# Linked-cluster theorem with subcluster subtraction

## 1. Premises and conventions

A finite lattice has $N$ sites, each with a state space of dimension $d$, and a set $G$ of bonds. Bond $b$ carries a Hermitian operator $V_b$ that acts on its two sites, is symmetric in them, and has the same form on every bond. There is no external field. With $\beta=1/k_BT$,

$$-\beta H=\sum_{b\in G}K_bV_b .$$

The dimensionless couplings $K_b$ are kept independent for counting and are then set to a common value $K$.

A **cluster** $c$ is a set of bonds with the sites they touch; $|c|$ is its number of bonds. A **subcluster** $s\subseteq c$ is any subset of these bonds, and subsets in different positions count separately. A cluster is **connected** if any two of its sites are joined by a path of its bonds.

Let $\langle X\rangle_0=\mathrm{Tr}\,X/d^{\,n}$, with the trace taken over any $n$ sites that include those on which $X$ acts. An extra site multiplies numerator and denominator by $d$, so the choice does not matter. Define

$$z(c)=\Big\langle \exp\sum_{b\in c}K_bV_b\Big\rangle_0,\qquad P(c)=\ln z(c). \tag{1}$$

The partition function obeys $\ln Z=N\ln d+P(G)$, which splits off the contribution of free sites. The function $P$ has three properties.

- **(A) Extensivity.** $P(\emptyset)=0$, and $P(A\cup B)=P(A)+P(B)$ if $A$ and $B$ share no site. Indeed the two exponents then act on different spaces, the exponential is a tensor product, and its trace factorises.
- **(B) Regularity.** $P(c)$ has a Taylor series in the $K_b$ that converges near the origin, because $z(c)$ is entire and equals 1 there. Setting $K_b=0$ on all bonds outside $s$ turns $P(c)$ into $P(s)$.
- **(C) Homogeneity.** At equal couplings $P(c)$ depends on $c$ through its graph type, since relabelling sites leaves the trace unchanged.

Sections 2–5 use nothing about $P$ beyond (A)–(C), so they hold for any quantity with these properties.

## 2. Subcluster subtraction

Define the **weight** recursively by $W(\emptyset)=0$ and

$$W(c)=P(c)-\sum_{s\subsetneq c}W(s). \tag{2}$$

The sum runs over proper subclusters, which have fewer bonds. By induction on $|c|$, (2) fixes $W$ uniquely. Equivalently,

$$P(c)=\sum_{s\subseteq c}W(s). \tag{3}$$

The solution is the inclusion–exclusion sum

$$W(c)=\sum_{s\subseteq c}(-1)^{|c|-|s|}P(s). \tag{4}$$

To check it, insert (4) into the right side of (3) and collect the terms in $P(r)$ for a fixed $r\subseteq c$. A set $s$ between $r$ and $c$ is obtained by adding $j$ of the $k=|c|-|r|$ remaining bonds. The coefficient of $P(r)$ is therefore

$$\sum_{j=0}^{k}\binom{k}{j}(-1)^j=\delta_{k0}. \tag{5}$$

The term $r=c$ survives and gives $P(c)$, as required.

## 3. Disconnected clusters have zero weight

**Splitting lemma.** Divide the bonds of $c$ into two nonempty sets $A$ and $B$. If $P(r\cup q)=P(r)+P(q)$ for all $r\subseteq A$ and $q\subseteq B$, then $W(c)=0$.

*Proof.* Each subcluster is $r\cup q$ for a unique pair $(r,q)$, so (4) becomes

$$W(c)=\sum_{r\subseteq A}\sum_{q\subseteq B}(-1)^{|A|-|r|}(-1)^{|B|-|q|}\,\big[P(r)+P(q)\big].$$

In the part containing $P(r)$, the sum over $q$ vanishes by (5), since $B$ is nonempty. In the part containing $P(q)$, the sum over $r$ vanishes in the same way. ∎

For a disconnected cluster take $A$ to be one component and $B$ the rest. Then $r$ and $q$ share no site, (A) supplies the hypothesis, and

$$W(c)=0\qquad\text{for disconnected }c. \tag{6}$$

## 4. Order of a weight

Expand $P(c)$ in monomials $\prod_b K_b^{n_b}$. The **support** of a monomial is the set of bonds with $n_b\ge1$. By (B), $P(s)$ consists of those monomials of $P(c)$ whose support lies in $s$.

Let $\widetilde W(s)$ be the sum of the monomials whose support equals $s$. Sorting by support gives $P(c)=\sum_{s\subseteq c}\widetilde W(s)$, which is (3). Uniqueness then gives $\widetilde W=W$.

Thus $W(c)$ is the part of $P(c)$ in which every bond of $c$ occurs at least once. At equal couplings,

$$W(c)=O\big(K^{|c|}\big). \tag{7}$$

This is a lower bound on the leading power; the coefficient of $K^{|c|}$ may vanish.

## 5. The theorem

Take a periodic hypercubic lattice of side $\ell$ with nearest-neighbour bonds and equal couplings. Fix an order $n\ge2$ and let $\ell>n$.

1. Equation (3) with $c=G$ writes $P(G)$ as the sum of the weights of all clusters on the lattice.
2. By (6) the disconnected clusters drop out.
3. By (7) clusters with more than $n$ bonds contribute nothing through order $K^n$.
4. A loop around the periodic lattice needs at least $\ell$ bonds. The remaining clusters therefore do not wind, and each is a copy of a cluster of the infinite lattice, with $N$ distinct translates.
5. By (C) and (4), clusters of the same graph type have the same weight.

Define the **lattice constant** $L(c)$ as the number of bond sets of type $c$ on the infinite lattice, with translates counted once. Type $c$ then occurs $NL(c)$ times in the sum, and

$$\boxed{\;p\equiv\lim_{N\to\infty}\frac{P(G)}{N}=\sum_{c\ \text{connected}}L(c)\,W(c)\;} \tag{8}$$

The sum runs over graph types. The limit and the equality hold coefficient by coefficient in $K$. The coefficient of $K^n$ is independent of $\ell$ for $\ell>n$ and comes from the finitely many connected clusters with at most $n$ bonds.

## 6. Ising clusters with an articulation point

Take $V_b=\tau_i\tau_j$ with $\tau_i=\pm1$, in zero field, and $P=\ln z$. A site $v$ is an **articulation point** of a connected cluster if the bonds divide into nonempty sets $A$ and $B$ that share $v$ and no other site.

Choose $r\subseteq A$ and $q\subseteq B$. Fix $\tau_v$ and average the Boltzmann factor of $r$ over its other spins; call the result $f_r(\tau_v)$, and define $f_q$ likewise. The two averages involve different spins, so

$$z(r\cup q)=\tfrac12\sum_{\tau_v=\pm1}f_r(\tau_v)\,f_q(\tau_v).$$

Reversing all spins leaves each $\tau_i\tau_j$ unchanged. Hence $f_r(+1)=f_r(-1)=z(r)$, and similarly for $q$. It follows that $z(r\cup q)=z(r)z(q)$, and the splitting lemma gives

$$W(c)=0\qquad\text{for zero-field Ising clusters with an articulation point.} \tag{9}$$

Result (9) concerns $\ln z$ and does not follow from (A)–(C). For a counterexample take the thermal correlation sum $Q(c)=2\sum_{i<j}\langle\tau_i\tau_j\rangle_c$. It satisfies (A)–(C), since spins in different components are independent and have zero mean. Write $e^{K\tau_i\tau_j}=(1+t\,\tau_i\tau_j)\cosh K$ with $t=\tanh K$. On an open chain, neighbours then have correlation $t$ and second neighbours $t^2$. So $Q=2t$ for one bond and $Q=4t+2t^2$ for the two-bond chain, whose weight is $2t^2\neq0$.

## 7. The spin-1/2 Heisenberg model on the square lattice

Take $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$, with each bond counted once, $J>0$, and $\mathbf S_i=\boldsymbol\sigma_i/2$ in terms of Pauli matrices. Then $d=2$ and

$$V_b=-\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j,\qquad K=\frac{J}{4k_BT}.$$

### Bridges

A **bridge** is a bond $b=(ij)$ whose removal separates the sites of a connected cluster into two parts. By cyclicity of the trace, $\partial P/\partial K_b$ is the thermal average of $V_b$. At $K_b=0$ the two parts are independent, so

$$\frac{\partial P(c)}{\partial K_b}\bigg|_{K_b=0}=-\langle\boldsymbol\sigma_i\rangle\cdot\langle\boldsymbol\sigma_j\rangle=0.$$

Each average vanishes because the thermal state of its part is invariant under a common rotation of the spins. No monomial is therefore linear in $K_b$, and a bridge occurs at least twice in every term of $W(c)$. For a cluster with $\nu$ bridges, (7) sharpens to

$$W(c)=O\big(K^{|c|+\nu}\big). \tag{10}$$

### Clusters through fifth order

In a tree every bond is a bridge, so trees with three or more bonds start at $K^6$ or later. Loops on the square lattice have even length, at least four. A cluster with a loop and at most five bonds is thus a plaquette, or a plaquette with one bridge; the latter has $|c|+\nu=6$. Three types remain:

- the bond, with $L=2$, one for each direction;
- the two-bond chain, with $L=\binom42=6$, one for each pair of bonds at its middle site;
- the plaquette, with $L=1$.

### Cluster spectra

In each type the sites form two groups $X$ and $Y$, with every site of $X$ bonded to every site of $Y$. The groups are the two ends of the bond, the middle and the ends of the chain, and the two diagonals of the plaquette. With group spins $S_X$, $S_Y$ and total spin $S$,

$$V\equiv\sum_{b\in c}V_b=-4\,\mathbf S_X\cdot\mathbf S_Y=-2\big[S(S+1)-S_X(S_X+1)-S_Y(S_Y+1)\big].$$

Addition of angular momenta gives the eigenvalues, and these give the moments $m_k=\langle V^k\rangle_0$. In each case $m_1=0$.

| Cluster | Eigenvalues of $V$ (degeneracy) | $m_2$ | $m_3$ | $m_4$ | $m_5$ |
|---|---|---|---|---|---|
| bond (1) | −1 (3), 3 (1) | 3 | 6 | 21 | 60 |
| chain (2) | −2 (4), 0 (2), 4 (2) | 6 | 12 | 72 | 240 |
| plaquette (□) | −4 (5), 0 (7), 4 (3), 8 (1) | 12 | 24 | 384 | 1920 |

Write $z=1+y$ with $y=\sum_{k\ge2}m_kK^k/k!$. Since $y=O(K^2)$, we have $\ln z=y-y^2/2+O(K^6)$, that is,

$$P=\frac{m_2}{2!}K^2+\frac{m_3}{3!}K^3+\frac{m_4-3m_2^2}{4!}K^4+\frac{m_5-10m_2m_3}{5!}K^5+O(K^6).$$

Through fifth order,

$$\begin{aligned}
P_1&=\tfrac32K^2+K^3-\tfrac14K^4-K^5,\\
P_2&=3K^2+2K^3-\tfrac32K^4-4K^5,\\
P_\square&=6K^2+4K^3-2K^4-8K^5.
\end{aligned}$$

### Subtraction and lattice sum

The chain contains two bonds. The plaquette contains four bonds, four two-bond chains, two disconnected pairs of zero weight, and four three-bond chains of weight $O(K^6)$. Through fifth order, (2) gives

$$\begin{aligned}
W_1&=P_1,\\
W_2&=P_2-2W_1=-K^4-2K^5,\\
W_\square&=P_\square-4W_1-4W_2=3K^4+4K^5.
\end{aligned} \tag{11}$$

The terms in $K^2$ and $K^3$ cancel in $W_2$ and $W_\square$, as (10) requires. The chain has an articulation point and $W_2\ne0$, so the Ising rule (9) does not extend to Heisenberg spins.

By (8), $p=2W_1+6W_2+W_\square+O(K^6)$, and therefore

$$\frac{\ln Z}{N}=\ln2+p=\ln2+3K^2+2K^3-\tfrac72K^4-10K^5+O(K^6). \tag{12}$$

The energy per site is $u=-\partial p/\partial\beta$ and the heat capacity per site is $C=du/dT$. With $K=\beta J/4$,

$$u=-\frac J4\,\frac{dp}{dK}=-\frac J4\big[6K+6K^2-14K^3-50K^4+O(K^5)\big], \tag{13}$$

$$\frac{C}{k_B}=K^2\frac{d^2p}{dK^2}=6K^2+12K^3-42K^4-200K^5+O(K^6). \tag{14}$$

## 8. Numerical illustration

As a model for La₂CuO₄, assume a single square lattice of spins 1/2 with nearest-neighbour exchange and an assumed $J$ = 130 meV. The numbers below belong to this model and are values of the series cut off after the terms shown.

At $T$ = 3000 K the coupling is $K$ = 0.126. The weights (11) give:

| Cluster | $L$ | Leading power of $W$ | $LW$ |
|---|---|---|---|
| bond | 2 | $K^2$ | 0.0512 |
| chain | 6 | $K^4$ | -0.0019 |
| plaquette | 1 | $K^4$ | 0.0009 |
| sum $p$ | | | 0.0502 |

The chain and plaquette contributions have opposite signs, and each is smaller in magnitude than one twentieth of the bond contribution. Equations (12)–(14) give $\ln Z/N$ = 0.743, an energy of $u$ = −26.3 meV per site, and a heat capacity of $C/k_B$ = 0.102 per site.

Successive truncations of (14) lie close together at high temperature and fan out on cooling, as seen in the plot of $C/k_B$ against $T$ at $J$ = 130 meV, with the series cut after $K^2$, $K^3$, $K^4$ and $K^5$. At the marked temperature, $T$ = 3000 K, the magnitude of the $K^5$ term is about 6% of the quoted heat capacity. At half this temperature the curves differ by amounts comparable to their values, so fifth order no longer suffices to fix $C$.

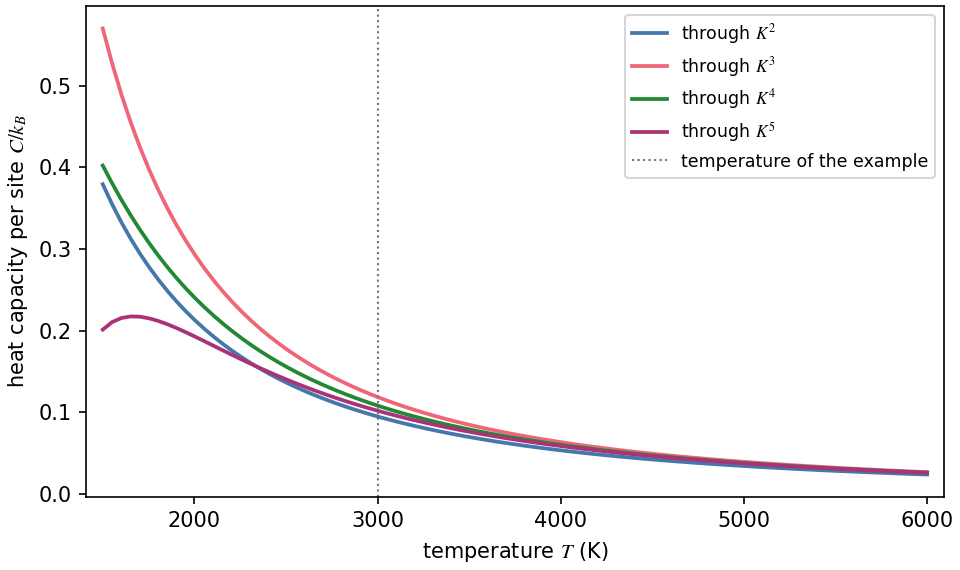

